# Solution key: silica with two solid forms under argon

## Question

A closed vessel at fixed temperature $T$ and total pressure $P$ holds silica and argon. The solids are quartz (q) and cristobalite (c), both pure SiO$_2$ and immiscible. The gas is ideal and consists of SiO, O$_2$ and Ar. At the chosen temperature the two solids have equal molar Gibbs energies, $\mu_q=\mu_c=\mu_S$.

Data: 0.01 mol of SiO$_2$, 0.1 mol of Ar, $P$ = 100 kPa and standard pressure $p^\circ$ = 100 kPa. The thermochemistry is that of a model silica, with an assumed equal-energy temperature of 1300 K and an assumed reaction Gibbs energy $\Delta G^\circ$ = 460 kJ/mol at that temperature for

$$\mathrm{SiO_2(s)\to SiO(g)+\tfrac12 O_2(g)},\qquad \Delta G^\circ=\mu^\circ_{\rm SiO}+\tfrac12\mu^\circ_{\rm O_2}-\mu_S .$$

Here $\mu_S$ is taken at $P$. All numerical results below belong to this model.

1. Show that every local minimum of $G$ is global, and give a condition for unique amounts.
2. Decide which of these are unique: the amounts of the solids, the element potentials, the partial pressure of SiO.

**Conventions.** Element vectors are ordered (Si, O, Ar):

$$a_{\rm SiO}=(1,1,0),\quad a_{\rm O_2}=(0,2,0),\quad a_{\rm Ar}=(0,0,1),\quad a_q=a_c=(1,2,0).$$

Gas amounts are $n_i$ with sum $N$ and mole fractions $x_i=n_i/N$; solid amounts are $m_s$. The vector $b$ holds the total amounts of the elements. The element potentials $\lambda=(\lambda_{\rm Si},\lambda_{\rm O},\lambda_{\rm Ar})$ are the Lagrange multipliers of the element balances. The driving force for forming solid $s$ is $\varphi_s=\lambda\cdot a_s-\mu_s$.

## An attempt at part 2 that is WRONG

> **Wrong from here to the end of this block.**
>
> The unknowns are three gas amounts, two solid amounts and three element potentials. The eight equilibrium equations include
>
> $$\lambda_{\rm Si}+2\lambda_{\rm O}=\mu_q,\qquad \lambda_{\rm Si}+2\lambda_{\rm O}=\mu_c .$$
>
> At the equal-energy temperature these coincide. One equation is lost, and the amounts of quartz and cristobalite are not unique.
>
> *Hence the element potentials are not unique either, and one of them may be chosen.*
>
> I choose $\lambda_{\rm O}$ so that $p_{\rm O_2}$ = 1 Pa. The reaction equilibrium then gives
>
> $$p_{\rm SiO}=p^\circ\,\frac{K}{\sqrt{p_{\rm O_2}/p^\circ}},\qquad K=e^{-\Delta G^\circ/RT},$$
>
> which is 1.04 × 10⁻¹¹ Pa. Another choice of $\lambda_{\rm O}$ gives another pressure.
>
> **Wrong answer:** the partial pressure of SiO has no definite equilibrium value; 1.04 × 10⁻¹¹ Pa is one admissible value among many.

## The symptom

The charge contains two O atoms per Si atom, and so does each solid. Whatever the split between quartz and cristobalite, the gas must therefore satisfy

$$2n_{\rm O_2}-n_{\rm SiO}=0 .$$

In the attempt, $n_i=n_{\rm Ar}\,p_i/(P-p_{\rm SiO}-p_{\rm O_2})$ gives $2n_{\rm O_2}-n_{\rm SiO}$ = 2.00 × 10⁻⁶ mol. The gas holds this much oxygen in excess, and no mixture of the two solids can supply it. The proposed state violates the element balance.

## The faulty line

The faulty line is the one in italics. A singular system has a free direction, but that direction need not contain every unknown. Let $v_i$, $w_q$, $w_c$ and $\delta\lambda$ be changes of the gas amounts, solid amounts and potentials that leave the linearised equations satisfied. With $V=\sum_i v_i$,

$$\frac{v_i}{n_i}-\frac VN=\frac{a_i\cdot\delta\lambda}{RT},\qquad a_q\cdot\delta\lambda=0,\qquad \sum_i v_ia_i+(w_q+w_c)\,a_q=0 .$$

Multiply the first equation by $v_i$, sum over the gas, and insert the other two:

$$\sum_i\frac{v_i^2}{n_i}-\frac{V^2}{N}=-(w_q+w_c)\frac{a_q\cdot\delta\lambda}{RT}=0 .$$

The left side equals $\sum_i n_i(v_i/n_i-V/N)^2$, so all $v_i/n_i$ are equal. The first equation then gives $a_i\cdot\delta\lambda=0$ for SiO, O$_2$ and Ar. Their three element vectors are linearly independent, hence $\delta\lambda=0$. The argon balance gives $v_{\rm Ar}=0$, so every $v_i$ vanishes, and $w_c=-w_q$ remains.

The free direction exchanges quartz for cristobalite and contains no potential. Fixing $\lambda_{\rm O}$ by hand does not remove the singularity; it adds a condition that contradicts the balances.

## Mended derivation

### Part 1: convexity

For an ideal gas with pure solids at fixed $T$ and $P$,

$$G=\sum_i n_i\left(\mu_i^\circ+RT\ln\frac{P}{p^\circ}+RT\ln\frac{n_i}{N}\right)+\sum_s m_s\mu_s .$$

The first derivatives are $\mu_i=\mu_i^\circ+RT\ln(x_iP/p^\circ)$ and $\mu_s$. Along a straight line with gas direction $v_i$, the second derivative of $G$ is

$$RT\left[\sum_i\frac{v_i^2}{n_i}-\frac{V^2}{N}\right]=RT\sum_i n_i\left(\frac{v_i}{n_i}-\frac VN\right)^2\ge0 .$$

The solids contribute nothing, because $G$ is linear in $m_s$. Thus $G$ is convex for positive gas amounts. With $0\ln0=0$ it extends continuously to vanishing amounts, and convexity carries over.

The element balances and the conditions $n_i,m_s\ge0$ define a convex set. If a local minimum $A$ had a competitor $B$ in this set with $G(B)<G(A)$, convexity would give

$$G\big(A+t(B-A)\big)\le(1-t)G(A)+tG(B)<G(A),\qquad 0<t\le1 .$$

Points arbitrarily close to $A$ would lie lower, a contradiction. Every local minimum is global.

### Part 1: uniqueness

Take a minimum with all gas amounts positive. The Lagrange conditions are

$$\mu_i=\lambda\cdot a_i,\qquad \varphi_s\le0,\qquad m_s\varphi_s=0,$$

so $G_{\min}=\lambda\cdot b$. Let another state with the same element totals have gas amounts $k_i$ with sum $k$, fractions $y_i=k_i/k$ if $k>0$, and solid amounts $m_s'$. Subtracting $\lambda\cdot b$, written with its amounts, gives

$$G'-G_{\min}=RT\sum_i k_i\ln\frac{y_i}{x_i}-\sum_s m_s'\varphi_s .$$

For $k=0$ the gas sum is zero. For $k>0$, $\ln z\le z-1$ with $z=x_i/y_i$ shows that it is non-negative and vanishes if and only if $y_i=x_i$ for all $i$. The solid sum, with its sign, is non-negative too. Every minimum therefore consists of gas of the one composition $x$ and solids with $\varphi_s=0$:

$$k\,a_{\rm gas}+\sum_{\varphi_s=0}m_s'a_s=b,\qquad a_{\rm gas}=\sum_i x_ia_i .$$

**Amounts.** If $a_{\rm gas}$ and the vectors $a_s$ of the solids with zero driving force are linearly independent, all amounts are unique.

**Potentials.** Among minima that contain gas, $x$ is common, hence so is every $\mu_i$. If the vectors $a_i$ of the gas species span the element space, $\mu_i=\lambda\cdot a_i$ fixes $\lambda$, whether or not the amounts are unique.

### Part 2: the silica vessel

Argon can reside in the gas alone, so every minimum contains gas. The vectors of the three gas species span the element space, and the potentials are unique:

$$\lambda_{\rm O}=\tfrac12\mu_{\rm O_2},\qquad \lambda_{\rm Si}=\mu_{\rm SiO}-\tfrac12\mu_{\rm O_2},\qquad \lambda_{\rm Ar}=\mu_{\rm Ar}.$$

The solids do not meet the condition for unique amounts, since $a_q=a_c$. Their sum does: $a_{\rm gas}$ has an argon entry and $a_q$ has none, so $N$ and $m_q+m_c$ are unique.

The condition $\lambda_{\rm Si}+2\lambda_{\rm O}=\mu_S$ and the oxygen balance give

$$\frac{p_{\rm SiO}}{p^\circ}\left(\frac{p_{\rm O_2}}{p^\circ}\right)^{1/2}=K,\qquad p_{\rm SiO}=2p_{\rm O_2}.$$

Eliminating $p_{\rm O_2}$,

$$\boxed{p_{\rm SiO}=2^{1/3}K^{2/3}p^\circ}$$

**Correct answer:** $p_{\rm SiO}$ = 6.01 × 10⁻⁸ Pa and $p_{\rm O_2}$ = 3.00 × 10⁻⁸ Pa, for every split of the solid. The total solid is $m_q+m_c$ = 0.0100 mol, and $m_q$ may take any value from zero to this total.

## Size of the error

| Quantity | Wrong attempt | Correct |
|---|---:|---:|
| $p_{\rm O_2}$ / Pa | 1 | 3.00 × 10⁻⁸ |
| $p_{\rm SiO}$ / Pa | 1.04 × 10⁻¹¹ | 6.01 × 10⁻⁸ |
| $\lambda_{\rm O}-\tfrac12\mu^\circ_{\rm O_2}$ / (kJ/mol) | −62.2 | −156 |
| $2n_{\rm O_2}-n_{\rm SiO}$ / mol | 2.00 × 10⁻⁶ | 0 |

Both pressure pairs satisfy the same reaction equilibrium, so the correct SiO pressure exceeds the wrong one by the factor

$$\frac{p_{\rm SiO}}{p_{\rm SiO}^{\rm wrong}}=\sqrt{\frac{p_{\rm O_2}^{\rm wrong}}{p_{\rm O_2}}},$$

which is 5770. The attempt puts $\lambda_{\rm O}$ too high by 93.6 kJ/mol and $\lambda_{\rm Si}$ too low by twice that, 187 kJ/mol. The two errors cancel in $\lambda_{\rm Si}+2\lambda_{\rm O}$, so the solid equations cannot reveal them; the element balance does.

The two lines cross only once, at the correct pair of pressures; at the attempt's $p_{\rm O_2}$ of 1 Pa the reaction equilibrium lies far below the element balance. Each line gives the SiO pressure that one of the two conditions requires at a given $p_{\rm O_2}$, with $T$ = 1300 K and $\Delta G^\circ$ = 460 kJ/mol held fixed.

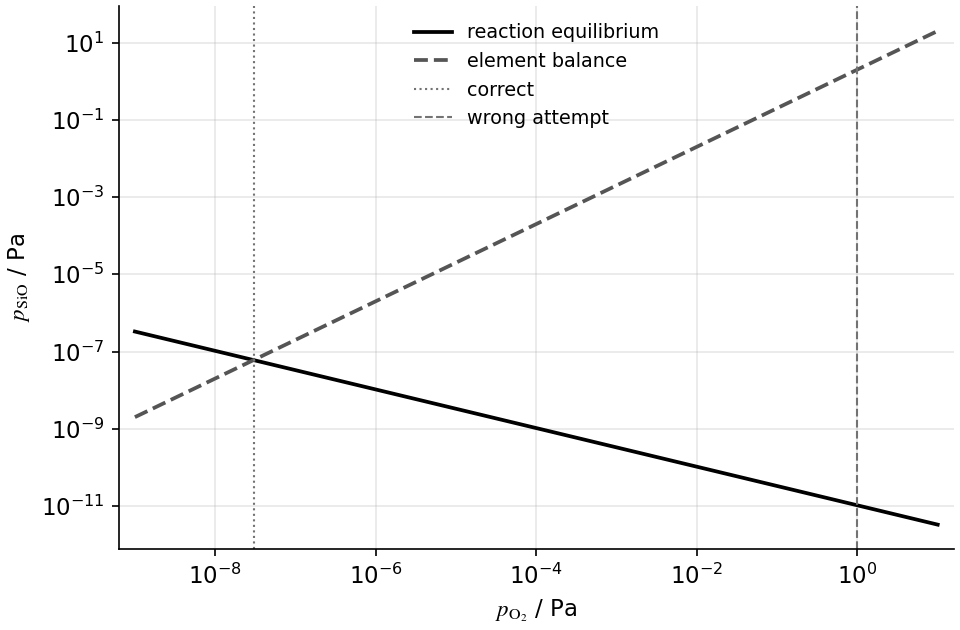

## Check by lifting the degeneracy

Keep $T$, $P$, $\mu_q$ and the gas data fixed, and set $\mu_c=\mu_q+\delta$. While solid remains, the conditions $\varphi_s\le0$ give

$$\lambda_{\rm Si}+2\lambda_{\rm O}=\min(\mu_q,\mu_c).$$

For $\delta>0$ all the solid is quartz and $p_{\rm SiO}$ keeps the value found above. For $\delta<0$ all the solid is cristobalite and $p_{\rm SiO}$ is multiplied by $e^{-2|\delta|/3RT}$. With an assumed $|\delta|$ of 100 J/mol this factor is 0.9939. It tends to 1 as $\delta\to0$. The phase amounts jump at the equal-energy temperature of the model, while the potentials and the SiO pressure pass through it continuously.